\section*{The exchange-correlation hole at fractional electron number}

An electron shared between two distant sites leaves a fractional electron number on each. The problems below find how much charge the exchange-correlation hole then removes on one site, and which energy error follows when a hole model removes a full electron instead.

Conventions: atomic units (length $a_0$, energy hartree), fixed nuclei, no relativity, and densities summed over spin. The electron number is $N=N_0+w$, with $N_0$ a non-negative integer and $0<w<1$. For a state with mean density $n(\mathbf r)$, the pair density $P(\mathbf r,\mathbf r')$ is the expectation value of $\sum_{i\neq j}\delta(\mathbf r-\mathbf r_i)\,\delta(\mathbf r'-\mathbf r_j)$. Where $n(\mathbf r)>0$, the hole is
\begin{equation}
h(\mathbf r,\mathbf r')=\frac{P(\mathbf r,\mathbf r')}{n(\mathbf r)}-n(\mathbf r').
\label{hole}
\end{equation}
Its integral over $\mathbf r'$ is called the hole sum, $s(\mathbf r)$.

\subsection*{Problem 1: an integer number of electrons}

Find the hole sum for a state with $M\geq 1$ electrons and density $n_M$.

\textbf{Solution.} Integrating the pair operator over $\mathbf r'$ replaces the second delta function by 1. For each electron $i$ there remain $M-1$ choices of $j$, so
\begin{equation}
\int P_M(\mathbf r,\mathbf r')\,d\mathbf r'=(M-1)\,n_M(\mathbf r).
\label{pairsum}
\end{equation}
Division by $n_M(\mathbf r)$ and subtraction of $\int n_M(\mathbf r')\,d\mathbf r'=M$ give
\begin{equation}
s(\mathbf r)=(M-1)-M=-1 .
\end{equation}
An electron found at $\mathbf r$ is missing from the rest of the system. The derivation used a definite electron count, and this is the premise that changes next. Equation (\ref{pairsum}) also holds for $M=0$, where both sides vanish.

\subsection*{Problem 2: a fractional number of electrons}

A site holds $N_0$ electrons with probability $1-w$ and $N_0+1$ electrons with probability $w$. Let $n_0(\mathbf r)$ and $n_1(\mathbf r)$ be the densities of these two components, normalised to $N_0$ and $N_0+1$. Find the hole sum.

\textbf{Solution.} Expectation values of the ensemble are weighted means, so
\begin{equation}
n=(1-w)\,n_0+w\,n_1 .
\end{equation}
The pair density is averaged with the same weights. Equation (\ref{pairsum}), applied to each component, gives
\begin{equation}
\int P\,d\mathbf r'=(1-w)(N_0-1)\,n_0+w\,N_0\,n_1=(N_0-1)\,n+w\,n_1 .
\end{equation}
Divide by $n$ and subtract $N_0+w$:
\begin{equation}
s=-1+w\,\frac{n_1-n}{n}.
\end{equation}
Since $n_1-n=(1-w)(n_1-n_0)$,
\begin{equation}
s(\mathbf r)=-1+w(1-w)\,\frac{n_1(\mathbf r)-n_0(\mathbf r)}{n(\mathbf r)} .
\label{sumrule}
\end{equation}
The second term comes from the fluctuation of the electron count, whose variance is $w(1-w)$. Finding an electron at a point where $n_1>n_0$ makes the higher count more probable than $w$, and the hole sum rises above $-1$.

For $N_0=0$ we have $n_0=0$ and $n=w\,n_1$. The fraction is $1/w$, and $s=-1+(1-w)=-w$. The hole then removes the fractional charge $w$ that is present, since a single electron has no partner.

\subsection*{Problem 3: the coupling-constant average}

Carry the sum rule over to the hole that determines the exchange-correlation energy, and find its density-weighted mean.

\textbf{Solution.} Multiply the electron repulsion $W$ by a coupling constant $\lambda$ between 0 and 1. With $T$ the kinetic energy, let $F_\lambda[n]$ be the minimum of $\langle T+\lambda W\rangle$ over all ensembles of $N_0$- and $(N_0+1)$-electron states whose total density is the given $n$. The integral of $n$ fixes the weight $w$ at every $\lambda$. The component densities $n_0^\lambda$ and $n_1^\lambda$ may change with $\lambda$, because the constraint acts on their weighted sum.

We assume that a minimiser exists and varies differentiably with $\lambda$. The Hellmann--Feynman theorem then gives $dF_\lambda/d\lambda=\langle W\rangle_\lambda$, where
\begin{equation}
\langle W\rangle_\lambda=\frac12\iint\frac{P_\lambda(\mathbf r,\mathbf r')}{|\mathbf r-\mathbf r'|}\,d\mathbf r\,d\mathbf r' .
\end{equation}
Define $E_{xc}=F_1-F_0-U$, with the Hartree energy $U=\frac12\iint n(\mathbf r)n(\mathbf r')/|\mathbf r-\mathbf r'|\,d\mathbf r\,d\mathbf r'$. Integrating over $\lambda$ and inserting (\ref{hole}) yields
\begin{equation}
E_{xc}=\frac12\iint\frac{n(\mathbf r)\,\bar h(\mathbf r,\mathbf r')}{|\mathbf r-\mathbf r'|}\,d\mathbf r\,d\mathbf r',\qquad
\bar h=\int_0^1 h_\lambda\,d\lambda .
\end{equation}
Equation (\ref{sumrule}) holds at each $\lambda$, and $n$ and $w$ do not depend on $\lambda$. Therefore
\begin{equation}
\int\bar h(\mathbf r,\mathbf r')\,d\mathbf r'=-1+\frac{w(1-w)}{n(\mathbf r)}\int_0^1\left[n_1^\lambda(\mathbf r)-n_0^\lambda(\mathbf r)\right]d\lambda .
\label{average}
\end{equation}
This is the sum rule at fractional electron number. To find its mean, multiply by $n(\mathbf r)/N$ and integrate over $\mathbf r$. The component densities differ by one electron at every $\lambda$, so
\begin{equation}
\langle s\rangle=-1+\frac{w(1-w)}{N_0+w} .
\label{mean}
\end{equation}
The mean is the same at each coupling strength and needs no knowledge of the densities.

\subsection*{Problem 4: the hole of the local density approximation}

The local density approximation (LDA) for exchange takes, at each $\mathbf r$, the exchange hole of a spin-unpolarised uniform gas with density $n=n(\mathbf r)$. Find its sum.

\textbf{Solution.} Let $k=(3\pi^2n)^{1/3}$, $u=|\mathbf r-\mathbf r'|$ and $x=ku$. Summing plane waves over the filled Fermi sphere gives the density matrix of one spin,
\begin{equation}
\gamma(u)=\int_{|\mathbf q|<k}\frac{d\mathbf q}{(2\pi)^3}\,e^{i\mathbf q\cdot(\mathbf r-\mathbf r')}=\frac{3n}{2}\,\frac{j_1(x)}{x},\qquad
j_1(x)=\frac{\sin x}{x^2}-\frac{\cos x}{x}.
\end{equation}
Two spins contribute to the exchange hole,
\begin{equation}
h_x^{\rm LDA}=-\frac{2\gamma^2}{n}=-\frac{9n}{2}\left[\frac{j_1(x)}{x}\right]^2 .
\end{equation}
With $n/k^3=1/(3\pi^2)$ and $\int_0^\infty j_1^2\,dx=\pi/6$, its integral over all space is
\begin{equation}
-\frac{9n}{2}\,\frac{4\pi}{k^3}\int_0^\infty j_1(x)^2\,dx=-\frac{6}{\pi}\cdot\frac{\pi}{6}=-1 .
\end{equation}
The density has dropped out. The LDA exchange hole removes one electron whatever the value of $w$, so it cannot follow (\ref{sumrule}).

The mean hole sum $\langle s\rangle$ from (\ref{mean}) is plotted against $w$ for four fixed values of $N_0$, together with the constant sum of the LDA exchange hole. For $N_0\geq 1$ the exact sum meets the LDA value at both ends and rises above it in between, by less as $N_0$ grows. For $N_0=0$ it falls linearly from 0 and reaches the LDA value only at $w=1$.

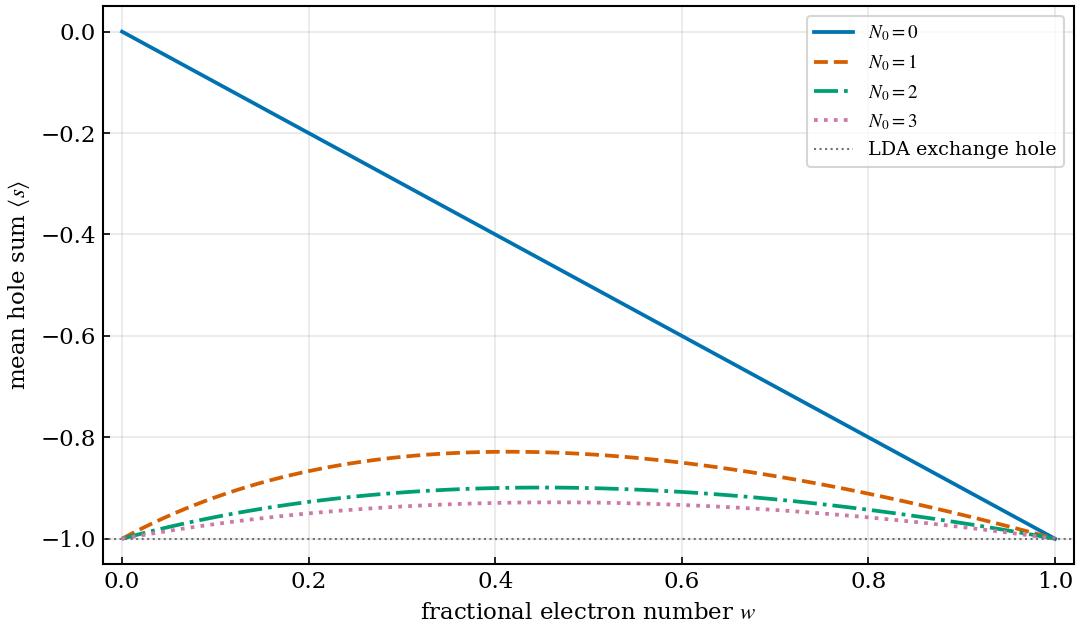

\subsection*{Problem 5: what the wrong sum costs}

Take $N_0=1$ and the limit $\lambda=0$. Find the exchange hole and its energy, and compare them with a hole of the same shape whose sum is set to $-1$.

\textbf{Solution.} The von Weizs\"acker inequality bounds the kinetic energy from below by $\int|\nabla n|^2/(8n)\,d\mathbf r$. Put one electron (weight $1-w$) or a singlet pair (weight $w$) into the real orbital $\varphi=\sqrt{n/(1+w)}$. The density is $n$, and the kinetic energy is
\begin{equation}
\frac{1+w}{2}\int|\nabla\varphi|^2\,d\mathbf r=\int\frac{|\nabla n|^2}{8n}\,d\mathbf r .
\end{equation}
The bound is reached, so this ensemble is a minimiser at $\lambda=0$.

A single electron has no pair density, and the singlet pair has $2\varphi(\mathbf r)^2\varphi(\mathbf r')^2$. Hence
\begin{equation}
h_0(\mathbf r,\mathbf r')=\left[\frac{2w}{1+w}-(1+w)\right]\varphi(\mathbf r')^2=-\frac{1+w^2}{1+w}\,\varphi(\mathbf r')^2 .
\end{equation}
Its sum, $-(1+w^2)/(1+w)$, equals $-1+w(1-w)/(1+w)$, in agreement with (\ref{mean}). At $\lambda=0$ it is the same at every $\mathbf r$. With the self-repulsion of the orbital density,
\begin{equation}
J=\iint\frac{\varphi(\mathbf r)^2\varphi(\mathbf r')^2}{|\mathbf r-\mathbf r'|}\,d\mathbf r\,d\mathbf r',
\end{equation}
the exchange energy is $E_x=-\frac12(1+w^2)J$. The hole $-\varphi(\mathbf r')^2$, with the same shape and the sum $-1$, gives $-\frac12(1+w)J$. The difference is
\begin{equation}
\Delta E=-\tfrac12(1+w)J+\tfrac12(1+w^2)J=-\tfrac12\,w(1-w)\,J .
\label{error}
\end{equation}
It is negative for $0<w<1$ and vanishes at $w=0$ and $w=1$. A hole that is correct at both integers thus makes the energy too negative between them. This is a many-electron self-interaction error. The comparison keeps the shape of the hole and isolates its normalisation; a model that also changes the shape has a further error, of either sign.

Adding the Hartree energy $U=\frac12(1+w)^2J$ shows the link to the gap problem:
\begin{equation}
U+E_x=wJ,\qquad U+E_x+\Delta E=\tfrac12\,w(1+w)\,J .
\end{equation}
At fixed $\varphi$ the first is a straight line with slope $J$. The second is a parabola with slope $(\frac12+w)J$, which starts at $J/2$ and ends at $3J/2$. The repulsion contribution to the cost of adding an electron, read from the slope at $w\to0$, is therefore too small by $J/2$.

\subsection*{Problem 6: hydrogen with 3/2 electrons}

As a model from a hydrogen process plasma, take an H atom and an H$^-$ ion infinitely far apart, in the symmetric superposition in which either proton may carry the extra electron. Find the hole sum on one proton and the energy error of a hole with sum $-1$.

\textbf{Solution.} \emph{The ensemble.} Seen from one proton, the site has one electron with probability $1/2$ and two with probability $1/2$. So $N_0=1$, $w=1/2$ and $N=3/2$. Equation (\ref{mean}) gives
\begin{equation}
\langle s\rangle=-1+\frac{1/4}{3/2}=-\frac56 .
\end{equation}
This holds at every $\lambda$, and so for the coupling-constant average too. The whole system has three electrons, an integer, and by Problem 1 its hole at full coupling has the sum $-1$. The missing $-1/6$, on the mean, sits on the other proton.

\emph{Densities at full coupling.} The atom has $n_0=e^{-2r}/\pi$. For the ion we use the variational function
\begin{equation}
\Psi\propto e^{-ar_1-br_2}+e^{-br_1-ar_2},\qquad b=ta .
\end{equation}
With $D=t^{-3}+64(1+t)^{-6}$, the energy is $a^2A(t)-aB(t)$, where
\begin{equation}
A=\frac{1}{2D}\left[\frac{1+t^2}{t^3}+\frac{128\,t}{(1+t)^6}\right],\qquad
B=1+t-C,
\end{equation}
\begin{equation}
C=\frac1D\left[\frac{1+3t+t^2}{t^2(1+t)^3}+\frac{20}{(1+t)^5}\right].
\end{equation}
Here $A$ is the kinetic energy at $a=1$, $1+t$ the size of the nuclear attraction, and $C$ the electron repulsion. The best scale is $a=\frac{1}{2}\,(B/A)$, with energy $-\frac{1}{4}\,(B^2/A)$. Minimising this over $t$ gives $a=$ 1.039, $b=$ 0.2832 and an energy of −0.51330 hartree. It lies below the energy $E=-1/2$ of the atom plus a free electron at rest, so the ion is bound. Integrating $2\Psi^2$ over one electron gives, with $G=(ab)^{-3}+64(a+b)^{-6}$,
\begin{equation}
n_1(r)=\frac{1}{\pi G}\left[\frac{e^{-2ar}}{b^3}+\frac{e^{-2br}}{a^3}+\frac{16\,e^{-(a+b)r}}{(a+b)^3}\right].
\end{equation}

\emph{The local hole sum.} Equation (\ref{sumrule}) with these densities gives, at $\lambda=1$:

\begin{center}
\begin{tabular}{cc}
$r/a_0$ & $s(r)$ \\
\hline
0 & −0.997 \\
1 & −0.969 \\
2 & −0.890 \\
4 & −0.611 \\
8 & −0.501 \\
\end{tabular}
\end{center}

At the nucleus the sum lies below the mean $-5/6$, and at $r/a_0=$ 4 above it. Far out, $n_0/n_1$ tends to zero because $b<1$, and (\ref{sumrule}) tends to $-1+(1-w)=-1/2$. An electron found there belongs to the ion and leaves one electron behind, against a mean charge of $3/2$.

\emph{The energy.} At $\lambda=0$ the same total density defines $\varphi^2=n/(3/2)$, and the sum is $-5/6$ at every point. Let $Q(r)$ be the charge of $\varphi^2$ inside radius $r$. For a spherical density,
\begin{equation}
J=2\int_0^\infty 4\pi r\,\varphi(r)^2\,Q(r)\,dr ,
\end{equation}
which gives $J=$ 0.430 hartree. Equation (\ref{error}) becomes $\Delta E=-J/8$, or −1.46 eV on each proton.

The two protons together gain −2.93 eV of spurious exchange energy. If the extra electron is localised on one proton, the sites have $w=0$ and $w=1$, and (\ref{error}) vanishes on both. The normalisation error thus favours the spread-out electron: this is delocalisation error. The sum rule removes it by requiring a mean on-site hole of $-5/6$ instead of $-1$.